# Dual certificate for the best achievable fill uniformity

**Student:** My layout has aluminium wiring, an inductor with a wide keep-out zone, and a fill tool that leaves a certain spread in effective density. I want a smaller spread. How do I know whether to blame the tool or the layout?

**Lecturer:** By a lower bound that every permitted fill pattern must respect. If the tool reaches the bound, the layout is to blame. First fix the premises.

- The chip is divided into tiles $i=1,\dots,n$. Tile $i$ has drawn aluminium density $r_i$, the fraction of its area covered by metal.
- Fill adds density $f_i$ with $0\le f_i\le s_i$. The allowance $s_i$ is zero where a keep-out zone closes the whole tile.
- The effective density is $\rho(f)=M(r+f)$, where the planarisation matrix $M$ has fixed nonnegative entries. Row $i$ says how much each tile contributes to the density that the pad responds to at tile $i$.
- The quantity to minimise is the range
$$\Delta(f)=\max_i\rho_i(f)-\min_j\rho_j(f).$$

The claim is
$$\min_{0\le f\le s}\Delta(f)=\max_{u,v}\Big\{(u-v)\cdot Mr-s\cdot\big[M^{T}(v-u)\big]_+\Big\},$$
where $u$ and $v$ run over probability vectors, meaning nonnegative entries with sum 1, and $[x]_+$ replaces each negative entry of $x$ by zero.

## Why the range of effective density

**Student:** I am paid for flat oxide, not for flat density. Why should I care about $\Delta$?

**Lecturer:** Take a removal model. Oxide covers the aluminium, and its raised areas have the same density as the metal below. All raised areas start at height $Y_0$, and the step down to the low areas equals the aluminium thickness $h$. While a step remains, the raised areas carry all the pressure and lose height at rate $K/\rho_i$, with $\rho_i>0$ and $K$ the rate on a flat film. The low areas lose nothing. Once the step is gone, the tile loses height at rate $K$.

The step in tile $i$ disappears at $t_i=\rho_i h/K$. At a time $t$ later than every $t_i$, the height is
$$Y_i=Y_0-h-K(t-t_i)=Y_0-h-Kt+\rho_i h .$$
The first three terms on the right and the term $Kt$ are the same for all tiles, apart from the single term $\rho_i h$. The range of final height is therefore $h\,\Delta$. In this model a bound on $\Delta$ is a bound on flatness.

## From the range to a weighted difference

**Student:** Where do the probability vectors come from? A range involves two tiles, the highest and the lowest.

**Lecturer:** For any probability vector $u$,
$$u\cdot\rho=\sum_i u_i\rho_i\le\max_i\rho_i,$$
because a weighted mean cannot exceed the largest entry. Equality holds if $u$ puts all its weight on a highest tile. In the same way $v\cdot\rho\ge\min_j\rho_j$, with equality if $v$ sits on a lowest tile. Subtracting gives
$$\Delta(f)=\max_{u,v}\,(u-v)\cdot M(r+f).$$

**Student:** Then your maximum is reached at a pair of single tiles. The mixtures are decoration.

**Lecturer:** For one fixed $f$, single tiles suffice. But the highest tile can change when $f$ changes. A certificate has to hold for all $f$ with the same $u$ and $v$, and there a mixture can prove more than any one pair. The numerical case at the end contains such a mixture.

## Any trial pair gives a bound

**Student:** Show me the bound for a fixed $u$ and $v$, then.

**Lecturer:** Define the cost vector
$$c=M^{T}(u-v).$$
Moving the matrix to the other side of the scalar product gives
$$(u-v)\cdot M(r+f)=(u-v)\cdot Mr+\sum_k c_kf_k .$$
Each $f_k$ varies independently between 0 and $s_k$, so the sum is minimised term by term. If $c_k\ge0$, the smallest value of $c_kf_k$ is 0, taken at $f_k=0$. If $c_k<0$, it is $c_ks_k$, taken at $f_k=s_k$. Both cases are contained in
$$\min_{0\le f_k\le s_k}c_kf_k=-s_k[-c_k]_+ .$$
Since $-c=M^T(v-u)$, the minimum over all fill is
$$D(u,v)=(u-v)\cdot Mr-s\cdot\big[M^{T}(v-u)\big]_+ .$$

**Student:** I would have put $u-v$ inside the bracket. How do I check the sign?

**Lecturer:** Ask which fill helps. The vector $u$ marks high tiles and $v$ marks low tiles. Fill in tile $k$ narrows the weighted difference if it lifts the tiles in $v$ more than those in $u$. That is the condition $[M^T(v-u)]_k>0$. The bracket keeps these helpful tiles, and the minus sign grants the full benefit of their allowances.

For every permitted $f$ we now have the chain
$$D(u,v)\le(u-v)\cdot\rho(f)\le\Delta(f).$$
The first inequality holds because $D$ is the minimum over fill, the second because $\Delta$ is the maximum over weights. Thus every trial pair proves a lower bound on the range of every permitted pattern.

**Student:** My fill comes in squares of one size. I cannot choose $f_k$ continuously.

**Lecturer:** The bound survives. The patterns made of squares are a subset of the patterns with $0\le f\le s$, and an inequality true for the whole set is true for the subset. What may fail for squares is equality, because the best continuous pattern need not be among them.

## Why the best certificate leaves no gap

**Student:** So far you have a lower bound. You claimed an equality. Perhaps the best $D$ lies well below the smallest range, and then I would blame my tool unjustly.

**Lecturer:** That needs a separate proof. Let $\Delta^*$ be the smallest range. It is attained, since $\Delta(f)$ is continuous and the set $0\le f\le s$ is closed and bounded. I shall construct a pair $u,v$ with $D(u,v)\ge\Delta^*$.

Consider arrays $g$ with one real entry $g_{ij}$ for each ordered pair of tiles. Define two sets:

- $A$ contains every $g$ for which some permitted $f$ satisfies $g_{ij}\ge\rho_i(f)-\rho_j(f)$ for all $i,j$.
- $B$ contains every $g$ with $g_{ij}<\Delta^*$ for all $i,j$.

Both sets are nonempty. $B$ is convex because it is defined by linear inequalities. $A$ is convex too: if $g$ belongs to $A$ through $f$, and $g'$ through $f'$, then a weighted mean of $g$ and $g'$ belongs to $A$ through the same weighted mean of $f$ and $f'$. This mean is permitted, and $\rho_i-\rho_j$ is an affine function of the fill.

**Student:** And they do not overlap?

**Lecturer:** Suppose some $g$ lay in both. Then a permitted $f$ would give $\rho_i(f)-\rho_j(f)\le g_{ij}<\Delta^*$ for all pairs. Its range would be below $\Delta^*$, contrary to the definition of $\Delta^*$.

The separating hyperplane theorem applies to two disjoint nonempty convex sets in a finite-dimensional space. It supplies an array $\lambda$, not identically zero, such that
$$\sum_{ij}\lambda_{ij}a_{ij}\ge\sum_{ij}\lambda_{ij}b_{ij}\qquad\text{for all }a\in A,\ b\in B .$$

**Student:** Those are arbitrary real coefficients. I was promised probabilities.

**Lecturer:** The shape of $A$ fixes their sign. Any entry of an element of $A$ may be increased without limit and the result stays in $A$. If some $\lambda_{ij}$ were negative, increasing $a_{ij}$ would drive the left side to minus infinity, while the right side stays fixed for a chosen $b$. Hence all $\lambda_{ij}\ge0$. Their sum is positive, so we may divide by it and take $\sum_{ij}\lambda_{ij}=1$.

Now choose $b$ with all entries equal to $\Delta^*-\varepsilon$, where $\varepsilon>0$. The right side is $\Delta^*-\varepsilon$. As $\varepsilon$ may be as small as we like, the left side is at least $\Delta^*$ for every $a\in A$. In particular, choose $a_{ij}=\rho_i(f)-\rho_j(f)$:
$$\sum_{ij}\lambda_{ij}\big(\rho_i(f)-\rho_j(f)\big)\ge\Delta^*\qquad\text{for every permitted }f .$$
Set
$$u_i=\sum_j\lambda_{ij},\qquad v_j=\sum_i\lambda_{ij}.$$
These are nonnegative and each sums to 1. The inequality becomes $(u-v)\cdot\rho(f)\ge\Delta^*$ for every permitted $f$. Minimising over $f$ gives $D(u,v)\ge\Delta^*$.

The earlier chain, applied to a fill pattern with range $\Delta^*$, gives $D(u,v)\le\Delta^*$ for all pairs. The two together prove that the maximum of $D$ exists and equals $\Delta^*$.

**Student:** You never used the nonnegative entries of $M$.

**Lecturer:** Correct. They belong to the meaning of $M$ as a planarisation weighting. The equality holds for any real matrix, given that $\rho$ is affine in the fill and the allowances are independent.

## How to find the weights

**Student:** The hyperplane exists, but you have not told me how to find it.

**Lecturer:** Look at when both inequalities in the chain become equalities.

The first is an equality exactly when every $f_k$ minimises its own term:

- $c_k>0$ requires $f_k=0$;
- $c_k<0$ requires $f_k=s_k$;
- $c_k=0$ leaves $f_k$ free, so a tile filled partway must have $c_k=0$.

The second is an equality exactly when $u$ has weight on highest tiles alone and $v$ on lowest tiles alone.

If a pattern and a pair of weights meet all these conditions, then $D(u,v)=\Delta(f)$. No pattern can have a smaller range and no pair can prove a larger bound. You may therefore guess which tiles are highest and lowest, solve for the weights and the fill, and check. A wrong guess does no harm, since the check exposes it.

## Aluminium fill around an inductor

**Student:** Let us do it for my inductor. And my first instinct is to fill every open tile to the limit.

**Lecturer:** Take a model strip of ten tiles, numbered 0 to 9, which repeats along the chip, so that tile 9 is next to tile 0. The inductor is centred on tile 0. Its keep-out zone closes tile 0 completely and most of tiles 1 and 9, each of which retains an allowance of 0.05. Elsewhere fill may raise the drawn density to 0.8, so $s_k$ is that ceiling minus $r_k$.

For $M$, assume weights $w_0=$ 0.4 for the tile itself, $w_1=$ 0.2 for each nearest neighbour and $w_2=$ 0.1 for each second neighbour. Tiles farther away have weight zero. The weights in a row sum to 1.

The layout is symmetric about tile 0. Its drawn densities are $r_0=$ 0.1, $r_1=$ 0.2, $r_2=$ 0.2, $r_3=$ 0.3, $r_4=$ 0.3 and $r_5=$ 0.6.

Without fill the range is 0.260. With every allowance used in full it is 0.500. Your instinct makes this layout worse: the closed tiles cannot follow the others upward.

**Student:** Then I try the obvious certificate, with $u$ on the dense tile 5 and $v$ on the inductor tile 0.

**Lecturer:** The first term of $D$ is $\rho_5-\rho_0$ without fill, which is 0.260. The helpful tiles with a nonzero allowance are 1 and 9, each with coefficient $w_1$, and 2 and 8, each with coefficient $w_2$. Hence
$$D=(\rho_5-\rho_0)_{f=0}-2(s_1w_1+s_2w_2),$$
which is 0.120.

**Student:** The aluminium is 500 nm thick and my height budget is 65 nm. Your bound amounts to 60 nm. So the budget may be achievable.

**Lecturer:** This pair cannot decide it. It grants tiles 2 and 8 their full allowance and ignores that they themselves become high. Put them into $u$. Guess that tiles 5, 2 and 8 share the highest effective density and that tile 0 is the lowest:
$$u_5=1-\beta,\qquad u_2=u_8=\tfrac{\beta}{2},\qquad v_0=1 .$$
Suppose tiles 2 and 8 are filled partway. Then $c_2=0$. Tile 2 is outside the reach of tiles 5 and 8, so
$$c_2=\tfrac{\beta}{2}w_0-w_2=0\quad\Rightarrow\quad\beta=\frac{2w_2}{w_0},$$
which is 0.500. The remaining costs follow from the distances between tiles:
$$\begin{aligned}
c_0&=\beta w_2-w_0, & c_1&=\tfrac{\beta}{2}w_1-w_1,\\
c_3&=(1-\beta)w_2+\tfrac{\beta}{2}w_1, & c_4&=(1-\beta)w_1+\tfrac{\beta}{2}w_2,\\
c_5&=(1-\beta)w_0 .
\end{aligned}$$
The values of $c_3$, $c_4$ and $c_5$ are positive, so those tiles receive no fill. The value of $c_1$ is negative, so tiles 1 and 9 receive all they can take. $c_0$ is negative as well, but $s_0=0$.

**Student:** And how much goes into tile 2?

**Lecturer:** Enough to make $\rho_2=\rho_5$. With the other fills inserted, this condition reads
$$w_0(r_2+f_2)+w_1(r_1+s_1+r_3)+w_2(r_0+r_4)=w_0r_5+2w_1r_4+2w_2r_3 .$$
Solving for the fill,
$$f_2=\frac{w_0r_5+2w_1r_4+2w_2r_3-w_1(r_1+s_1+r_3)-w_2(r_0+r_4)}{w_0}-r_2 ,$$
which is 0.475 and lies within the allowance 0.600. The full check is in the table.

| Tiles | $r_k$ | $s_k$ | $c_k$ | $f_k$ | $\rho_k$ without fill | $\rho_k$ with fill |
|---|---|---|---|---|---|---|
| 0 | 0.1 | 0 | −0.350 | 0 | 0.160 | 0.275 |
| 1, 9 | 0.2 | 0.05 | −0.150 | 0.05 | 0.190 | 0.310 |
| 2, 8 | 0.2 | 0.600 | 0 | 0.475 | 0.220 | 0.420 |
| 3, 7 | 0.3 | 0.500 | 0.100 | 0 | 0.300 | 0.400 |
| 4, 6 | 0.3 | 0.500 | 0.125 | 0 | 0.350 | 0.397 |
| 5 | 0.6 | 0.200 | 0.200 | 0 | 0.420 | 0.420 |

Tiles 2, 8 and 5 are indeed highest and tile 0 is lowest. The range of this pattern is 0.145.

**Student:** That is the pattern's own claim. Now the certificate.

**Lecturer:** Since $(u-v)\cdot Mr=c\cdot r$, the first term is 0.160. The helpful tiles with a nonzero allowance are 1 and 9, and they subtract $2s_1|c_1|$, which is 0.0150. The result is $D=$ 0.145, equal to the range of the pattern. Both are therefore optimal. The mixture proves more than the pair made of tiles 5 and 0.

**Student:** And my height budget?

**Lecturer:** The smallest possible height range in the model is $h\Delta^*$, or 72.5 nm. It exceeds your 65 nm, so no permitted fill pattern meets the budget.

The height bound $hD$ is plotted against the weight $\beta$ that $u$ gives to tiles 2 and 8 together, with the rest of $u$ on tile 5, all of $v$ on tile 0, and the layout, the allowances and $h=$ 500 nm held fixed. At $\beta=0$, the pair made of tiles 5 and 0, the bound lies below the budget and decides nothing. It peaks at $\beta=$ 0.500, above the budget, and there it just touches the height range of the fill pattern in the table.

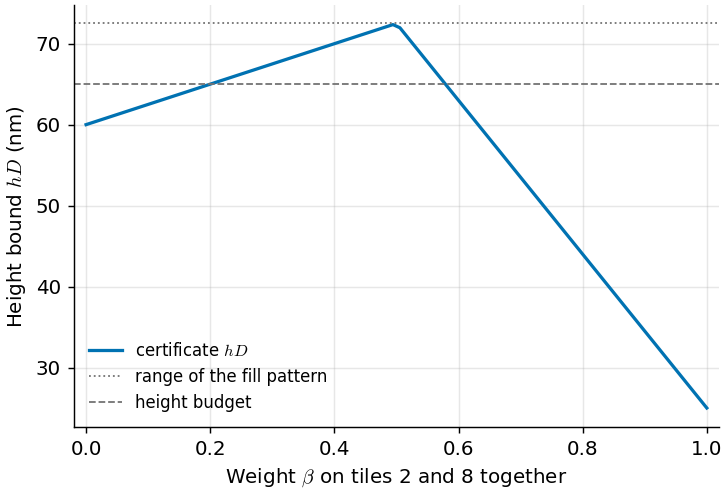

**Student:** The inductor designer wants the keep-out zone to swallow the open parts of tiles 1 and 9 as well. Must I start again?

**Lecturer:** Not for a bound. The vectors $u$ and $v$ remain valid trials when $s$ changes. With $s_1=0$ the subtracted term vanishes, and the same weights prove a density range of at least 0.160. The corresponding height range is at least 80 nm. To meet your budget in this model, the drawn densities, the allowances or the aluminium thickness must change, because the fill pattern has no improvement left to give.